# Thick plated films on a quartz crystal: where the linear law goes wrong

**Task.** Find how far the fundamental frequency of a 5 MHz crystal falls when one face carries a 15 µm Sn film.

**Model.** Crystal and film are uniform, lossless layers in thickness-shear motion. They are perfectly bonded, and their outer faces are stress-free, so the liquid load is left out. Electrodes and piezoelectric coupling are left out too. The parameters are assumed:

| Layer | Density (g/cm³) | Shear velocity (m/s) |
|---|---|---|
| Crystal | 2.6 | 3300 |
| Film | 7.3 | 1600 |

The numbers below are therefore results of this model, not measured properties of tin or quartz.

**Symbols.** The bare crystal has thickness $h_q$ and fundamental frequency $f_0=v_q/(2h_q)$. The film has thickness $h$. The loaded crystal resonates at $f$, and $\Delta f=f-f_0$. The shear acoustic impedances are $Z_q=\rho_q v_q$ and $Z_f=\rho_f v_f$. Two ratios describe the load:

$$m=\frac{\rho_f h}{\rho_q h_q},\qquad z=\frac{Z_f}{Z_q}.$$

Here $m$ = 0.128 and $z$ = 1.36.

## Wrong attempt

**This solution is wrong.**

The Sauerbrey law makes the frequency shift proportional to the added areal mass:

$$\Delta f=-f_0\,m .$$

Inserting $m$ gives a fall of 638 kHz. ❌

## The symptom

Let the film consist of the crystal's own material. Crystal and film then form a single plate of thickness $h_q+h=h_q(1+m)$, whose fundamental frequency is

$$f=\frac{v_q}{2h_q(1+m)}=\frac{f_0}{1+m}.$$

At $m=1$ the plate is twice as thick and resonates at $f_0/2$. The linear law gives $f=0$.

The conflict is already present at the mass ratio of the task. For this matched film, the linear law overstates the fall by $f_0m^2/(1+m)$, which is 72.2 kHz.

## The faulty line

The faulty line is $\Delta f=-f_0m$. It is the tangent to the curve $f(m)$ at $m=0$, as the expansion below shows. The attempt follows this tangent out to a film that weighs 12.8 percent of the crystal.

## Mended derivation

**Boundary conditions.** Put the free crystal face at $y=0$ and the interface at $y=h_q$. With $\omega=2\pi f$, the displacements that leave both outer faces stress-free are

$$u_q=A\cos\frac{\omega y}{v_q},\qquad u_f=B\cos\frac{\omega(h_q+h-y)}{v_f}.$$

Write $a=\omega h_q/v_q=\pi f/f_0$ and $b=\omega h/v_f=2\pi fh/v_f$. The shear stress is $\rho v^2\,du/dy$. Continuity of displacement and stress at the interface requires

$$A\cos a=B\cos b,\qquad -Z_qA\sin a=Z_fB\sin b .$$

A nonzero solution exists when

$$Z_q\sin a\cos b+Z_f\cos a\sin b=0 .$$

**Choice of root.** In terms of the two ratios, $b=\pi m f/(zf_0)$. The film of the task satisfies $m<z/2$, so $b<\pi/2$ for all $f\le f_0$. For $0<f\le f_0/2$ the first term is positive and the second is not negative, so there is no root. For $f_0/2<f\le f_0$ both cosines are nonzero, and division by them gives

$$\boxed{Z_q\tan\frac{\pi f}{f_0}+Z_f\tan\frac{2\pi fh}{v_f}=0}$$

The left side increases with $f$, from $-\infty$ just above $f_0/2$ to a positive value at $f_0$. It has one root there, which is the fundamental.

**Expansion.** Let $s=-\Delta f/f_0$. The boxed equation becomes

$$\tan(\pi s)=z\tan\frac{\pi m(1-s)}{z}.$$

Each tangent differs from its argument first at third order. Through second order, therefore, $s=m(1-s)$, and

$$\frac{\Delta f}{f_0}=-\frac{m}{1+m}+O(m^3)=-m+m^2+O(m^3).$$

The linear law is the first term. Keeping the cubic terms of both tangents, at fixed $z$, gives

$$s=\frac{m}{1+m}-\frac{\pi^2}{3}\left(1-\frac1{z^2}\right)m^3+O(m^4).$$

The film's impedance thus enters at third order. For $z=1$ the tangent equation gives $s=m/(1+m)$ without truncation, in agreement with the single-plate check.

## Size of the error

Solving the boxed equation numerically for the 15 µm film gives $f$ = 4.443 MHz.

| Formula | Fall in frequency (kHz) | Excess over boxed equation (kHz) |
|---|---|---|
| Linear, $f_0m$ | 638 | 81.6 |
| Second order, $f_0m/(1+m)$ | 566 | 9.34 |
| Boxed equation | 557 | 0 |

The linear law overstates the fall by 14.7 percent.

The plot below shows the fall in frequency against film thickness for all three formulas, with the 5 MHz crystal and the film's density and shear velocity held fixed. The linear law pulls away from the boxed equation as the film thickens, while the second-order formula stays much closer to it.

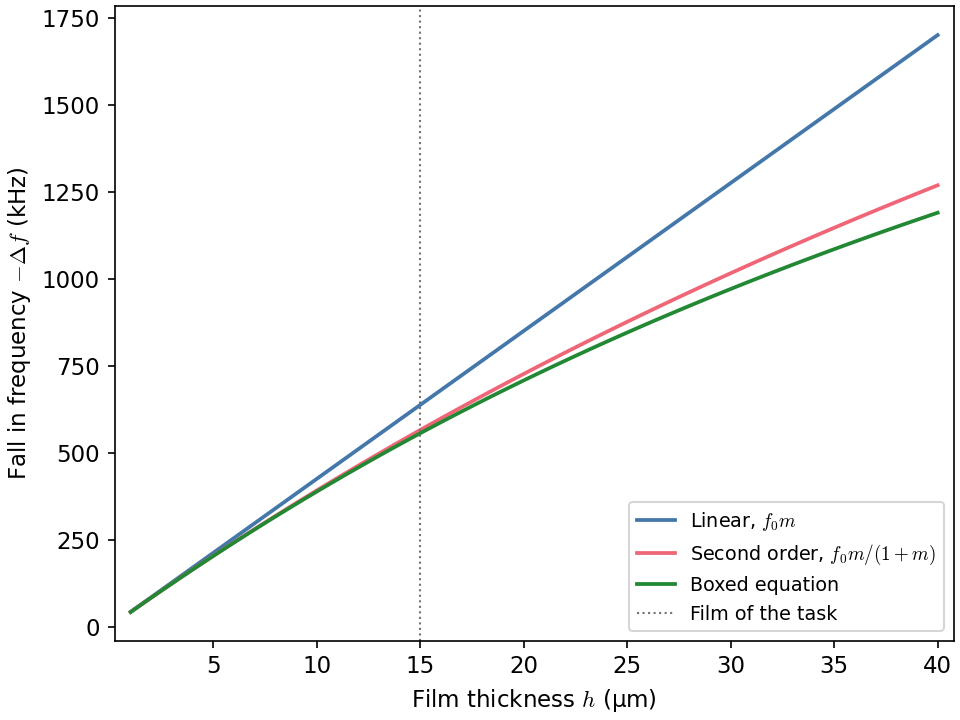

Used in reverse, to read thickness from frequency, it takes $s$ for $m$ and returns

$$h_{\rm lin}=\frac{\rho_qh_q}{\rho_f}\,s .$$

At the frequency found above this is 13.1 µm, which misses 1.92 µm of the film. Solving the boxed equation for $h$ on the same branch removes the error:

$$h=\frac{v_f}{2\pi f}\arctan\!\left[\frac{Z_q}{Z_f}\tan\frac{\pi(f_0-f)}{f_0}\right].$$

With the same frequency, this formula returns 15 µm.